# Which change saves the most aluminium, and in which gas?

A nickel alloy with a little aluminium can protect itself with a continuous alumina layer if it holds enough aluminium to start the layer and then to feed it. The larger of these two needs sets the requirement. Three changes could lower it: oxide particles that join into a layer at a smaller volume fraction $g^*$, faster aluminium diffusion in the alloy (diffusivity $D_B$), or a layer that thickens more slowly (rate constant $k_p$). The curves come from a diffusion model with rough parameters for 1273 K. Their horizontal axis is oxygen pressure, but in a furnace the quantity one sets is often the ratio of steam to hydrogen. At which ratios does the best option change?

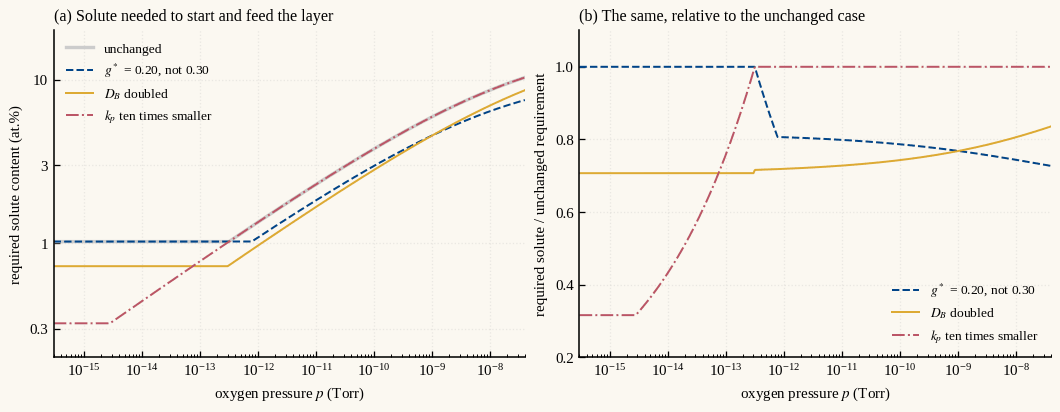

## From two crossings to two gas mixtures

In panel (b), the lowest curve marks the largest saving. The lowest place changes hands twice:

- Salmon and yellow cross near $7\times10^{-14}$ Torr. The salmon curve is steep here, so the position is good to a factor of about 1.25.
- Yellow and blue cross near $1\times10^{-9}$ Torr. They meet at a shallow angle, so a small error in height shifts the crossing noticeably; allow a factor of 1.5.

Since $\mathrm{H_2+\tfrac12O_2\rightleftharpoons H_2O}$, the steam-to-hydrogen ratio $R$ at fixed temperature varies as $\sqrt p$. At 1273 K, $R\approx1.3$ corresponds to $4\times10^{-12}$ Torr. Hence

$$R_1\approx1.3\sqrt{\frac{7\times10^{-14}}{4\times10^{-12}}}\approx0.17,\qquad
R_2\approx1.3\sqrt{\frac{1\times10^{-9}}{4\times10^{-12}}}\approx21.$$

The square root also shrinks the reading errors: $R_1$ lies between about 0.15 and 0.19, $R_2$ between about 17 and 25. These ranges cover reading alone, not the roughness of the model or of the 1.3.

In a mixture of only steam and hydrogen, the fraction of steam is $R/(1+R)$. The two changes of leader therefore fall at about 15% and 95% steam. Most of the mixing range belongs to a single option, the one whose curve is lowest between the crossings. The right-hand edge of the plot, $4\times10^{-8}$ Torr, corresponds to $R\approx130$, or less than 1% hydrogen. Blue's winning stretch, more than a decade and a half of pressure, is squeezed into the last few per cent of hydrogen.

## Why each option has its own range

At the far left, feeding the layer is the harder task. The aluminium needed for it scales as $\sqrt{k_p/D_B}$, so a tenfold cut in $k_p$ beats a doubling of $D_B$. The value of $g^*$ matters only for starting the layer, which is why blue saves nothing there.

Farther right, starting becomes the harder task, and salmon climbs to 1: a slower-growing layer is no easier to start. The contest is now between $D_B$ and $g^*$. While the oxidation front creeps inward slowly, aluminium has time to gather at it, and the requirement scales roughly as $\sqrt{g^*/D_B}$. Doubling $D_B$ then multiplies it by about 0.71, while cutting $g^*$ from 0.30 to 0.20 multiplies it by about 0.82.

More oxygen drives the front faster, leaving less time for aluminium to arrive. In the limit of a very fast front, the requirement becomes proportional to $g^*$ and independent of $D_B$. The two factors would then head for 0.67 and 1, which is why blue bends down, yellow bends up, and they have to cross.

The boundaries belong to these particular step sizes: a threefold increase in $D_B$, for example, would move both. They also assume a gas mixture that holds the oxygen potential steady. Pure oxygen at such low pressures could not deliver atoms fast enough, so a vacuum gauge reading cannot replace the ratio.

For a furnace running on equal parts steam and hydrogen, $R=1$ gives $p\approx2.4\times10^{-12}$ Torr. Go up from there in panel (b) to the first curve you meet. Its colour names the change worth pursuing, and its distance below 1 is the fraction of the aluminium requirement that it saves.